Dear colleague,

Computational singular perturbation (CSP) finds a slow manifold by repeatedly improving a basis. Each two-step refinement gains one power of the time-scale ratio ε: after q refinements, the condition "fast amplitude = 0" reproduces the slow manifold through order ε^q, with an error of order ε^(q+1). Here is the derivation, followed by a laser model in which the photon number is slaved to the inversion.

1. Premises and conventions

Let y be the fast variables and x the slow ones, with

dy/dt = W(x,y)/ε,  dx/dt = S(x,y),  0 < ε ≪ 1.

W and S are smooth and do not depend on ε. On a compact range of x there is a smooth root W(x,h₀(x)) = 0, at which all eigenvalues of W_y have negative real parts. Subscripts x and y denote derivatives. I work in a neighbourhood of this root where W_y is invertible.

Fenichel's theorem then gives, for small enough ε, a locally invariant slow manifold y = h(x,ε). It is smooth in x and ε to any prescribed finite order, and h(x,0) = h₀(x). Invariance means

W(x,h) = ε h_x S(x,h).  (1)

O(ε^k) denotes ε^k times a function that remains smooth, to the order needed, as ε → 0. Differentiation with respect to x therefore keeps the order. The number q is fixed and finite.

A dot is the derivative along the flow: φ̇ = φ_x S + φ_y W/ε. Fast components come first, so g = (W/ε, S), and J is the Jacobian of g.

2. The amplitude equation

Let the columns of A be a basis and let B = A⁻¹. Both may depend on position. Write g = A f, so f = B g. Since ġ = J g,

ḟ = Ḃ g + B J g = Λ f,  Λ = (Ḃ + B J) A.  (2)

Split Λ into blocks Λ_ff, Λ_fs, Λ_sf, Λ_ss (f fast, s slow). Start with A = B = I. One refinement uses

U = Λ_ff⁻¹ Λ_fs,  L = Λ_sf Λ_ff⁻¹.

Let Û be the matrix with U as its upper right block and zeros elsewhere, and L̂ the matrix with L as its lower left block and zeros elsewhere. The new bases are

B' = (I − L̂)(I + Û) B,  A' = A (I − Û)(I + L̂).

Because Û² = L̂² = 0, these are again inverse to each other.

3. The refinement is well defined

I claim that at every stage A and B are smooth, the fast columns are A_f = (I,0)ᵀ + O(ε), and the slow rows are B_s = (0,I) + O(ε). This holds at the start. Suppose it holds at some stage.

From B_f A_f = I, the fast rows are B_f = (I,C) + O(ε) with some smooth C. Also εḂ = B_y W + O(ε), and εJ has fast rows (W_y, W_x) and slow rows of O(ε). The leading block I in B_f is constant, so

εΛ_ff = W_y + O(ε).  (3)

The leading part of B_s is constant too, and it selects the slow rows of εJ, so εΛ_sf = O(ε). Hence U is smooth and L = O(ε). The updates

A_f' = A_f + (A_s − A_f U) L,  B_s' = B_s − L (B_f + U B_s)

change A_f and B_s by O(ε), and the claim carries over.

4. The off-diagonal blocks shrink

Under B' = T B, A' = A T⁻¹, equation (2) gives Λ' = T Λ T⁻¹ + Ṫ T⁻¹. Take first T = I + Û, then T = I − L̂. Since Λ_fs − Λ_ff U = 0 and Λ_sf − L Λ_ff = 0, multiplying out the blocks gives

Λ_fs' = U̇ + U (Λ_ss − Λ_sf U),
Λ_ss' = Λ_ss − Λ_sf U − L Λ_fs',
Λ_sf' = −L U Λ_sf + Λ_ss' L − L̇.

Evaluate these on the slow manifold. The flow is tangent to it and ẋ = S is bounded, so a dot costs no power of ε. Suppose that after q refinements

Λ_fs = O(ε^(q−1)),  Λ_sf = O(ε^q),  Λ_ss = O(1).

For q = 0 these blocks are W_x/ε, S_y and S_x, as required. By (3), Λ_ff⁻¹ = O(ε), so U = O(ε^q) and L = O(ε^(q+1)). The three formulas then give Λ_fs' = O(ε^q), Λ_sf' = O(ε^(q+1)) and Λ_ss' = O(1). Each off-diagonal block has gained one order.

5. What happens to the fast amplitude

The second step leaves the fast rows of B alone. The first step gives, with (2),

f_f' = f_f + U f_s = Λ_ff⁻¹ (Λ_ff f_f + Λ_fs f_s) = Λ_ff⁻¹ ḟ_f.  (4)

So the new condition f_f' = 0 says that the old fast amplitude is momentarily stationary.

6. One order per refinement

Let R_q = ε f_f after q refinements, so R₀ = W. Equation (4) becomes

R_(q+1) = (εΛ_ff)⁻¹ [ (R_q)_y W + ε (R_q)_x S ].  (5)

By (3), every R_q is smooth in x, y and ε. Two facts are needed.

First, the size on the manifold. Put r_q(x,ε) = R_q(x,h(x,ε),ε). Equation (1) gives r₀ = ε h_x S = O(ε). Tangency of the flow turns (5) into

r_(q+1) = ε (εΛ_ff)⁻¹ (r_q)_x S.

Each refinement supplies one factor ε, so r_q = O(ε^(q+1)). Write r_q = ε^(q+1) ρ_q + O(ε^(q+2)). With S₀ = S(x,h₀) and W_y taken at h₀,

ρ₀ = (h₀)_x S₀,  ρ_(q+1) = W_y⁻¹ (ρ_q)_x S₀.  (6)

Second, the slope across the manifold. At ε = 0, (5) reads R_(q+1) = W_y⁻¹ (R_q)_y W. Differentiate with respect to y at W = 0, where the derivatives of the prefactors drop out. If (R_q)_y = W_y there, then (R_(q+1))_y = W_y⁻¹ W_y W_y = W_y. Since R₀ = W, the slope is W_y for every q, up to O(ε).

This slope is invertible, so the implicit function theorem gives one root y = y_q(x,ε) of R_q = 0 near h. Expanding R_q about h yields

y_q − h = −ε^(q+1) W_y⁻¹ ρ_q + O(ε^(q+2)).  (7)

Thus y_q and h agree through order ε^q. Where ρ_q ≠ 0, the error is of order ε^(q+1) and no smaller.

7. Photon number slaved to inversion

Consider a model semiconductor microcavity laser with inversion N and mean photon number n:

dN/dτ = P − γN − ΓNn,  dn/dτ = ΓN(n + 1) − κn.

Here τ is time, P the pump rate, γ the inversion decay rate, Γ the emission rate into the mode per inverted emitter and per photon, and κ the cavity loss rate. Set

t = γτ, x = ΓN/κ, y = Γn/γ, ε = γ/κ, β = Γ/γ, p = ΓP/(κγ).

The model becomes the system of section 1 with

W = βx − (1 − x)y,  S = p − x − xy.

On a compact range inside 0 < x < 1, W_y = −(1 − x) is negative and the premises hold. The first three conditions are:

q = 0: y = βx/(1 − x), which means n = x/(1 − x).
q = 1: R₁ = W − ε(β + y)S/(1 − x) = 0.
q = 2: (R₁)_y W + ε (R₁)_x S = 0.

The assumed parameters are κ = 10¹² s⁻¹, γ = 10⁹ s⁻¹, Γ = 10⁸ s⁻¹ and P = 2 × 10¹³ s⁻¹. They give ε = 0.00100, β = 0.100 and p = 2.00. I evaluate the manifold at an assumed inversion N = 8000, where x = 0.800.

For a reference, insert h = Σ ε^k h_k into (1) and match powers. For k ≥ 1,

(1 − x) h_k = −(p − x)(h_(k−1))_x + x Σ (h_j)_x h_(k−1−j),  j = 0 to k − 1.

Summed through ε⁵, this gives n = 3.89415. With (h₅)_x taken as a central difference between x ± 1 × 10⁻⁴, the sum leaves a residual in (1) which, divided by β(1 − x), amounts to 9.2 × 10⁻⁷ photons in magnitude. That is less than a hundredth of the smallest error below.

Refinements q | photon number n | n minus reference
0 | 4.00000 | 0.11
1 | 3.89133 | −0.0028
2 | 3.89426 | 1.1 × 10⁻⁴

Each refinement reduces the magnitude of the error more than tenfold. To see the orders themselves, halve ε at fixed x, p and β: the three errors shrink by factors of 1.96, 3.90 and 7.99. The leading term in (7) gives 2, 4 and 8.

Does each refinement really gain one power of ε? The points show the magnitude of the error in n against ε at fixed x = 0.800, β = 0.100 and p = 2.00, and the lines are pure powers ε, ε² and ε³ drawn through the leftmost point of each set. The other points lie close to these lines, so the error falls more steeply with decreasing ε after each refinement, by one power each time.

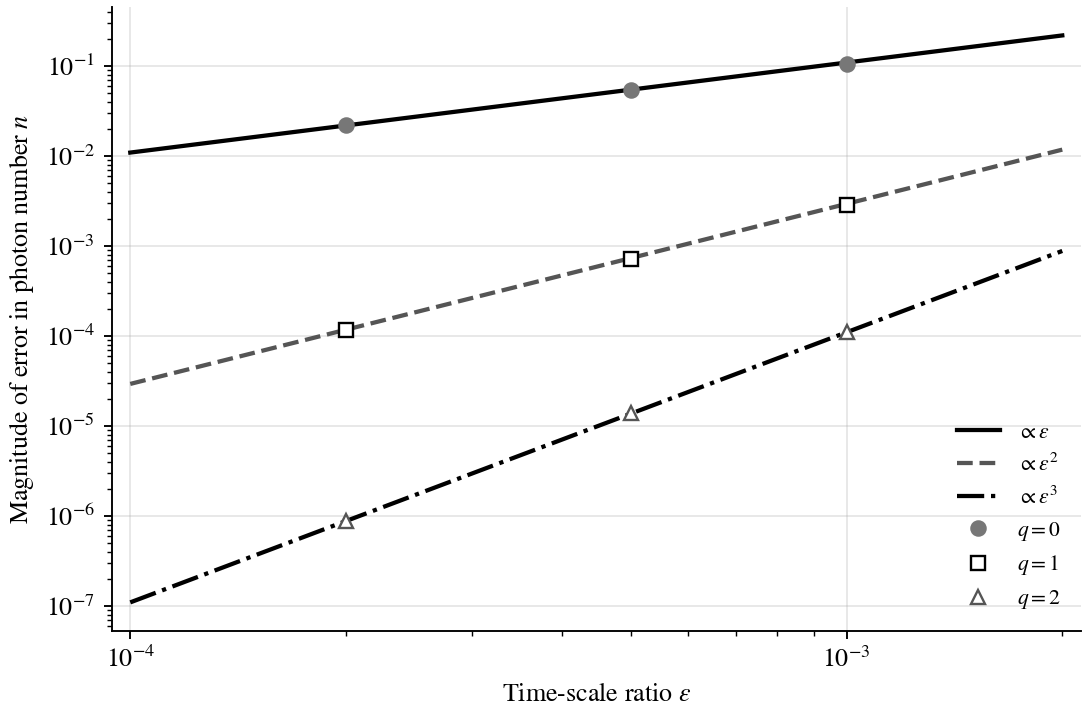

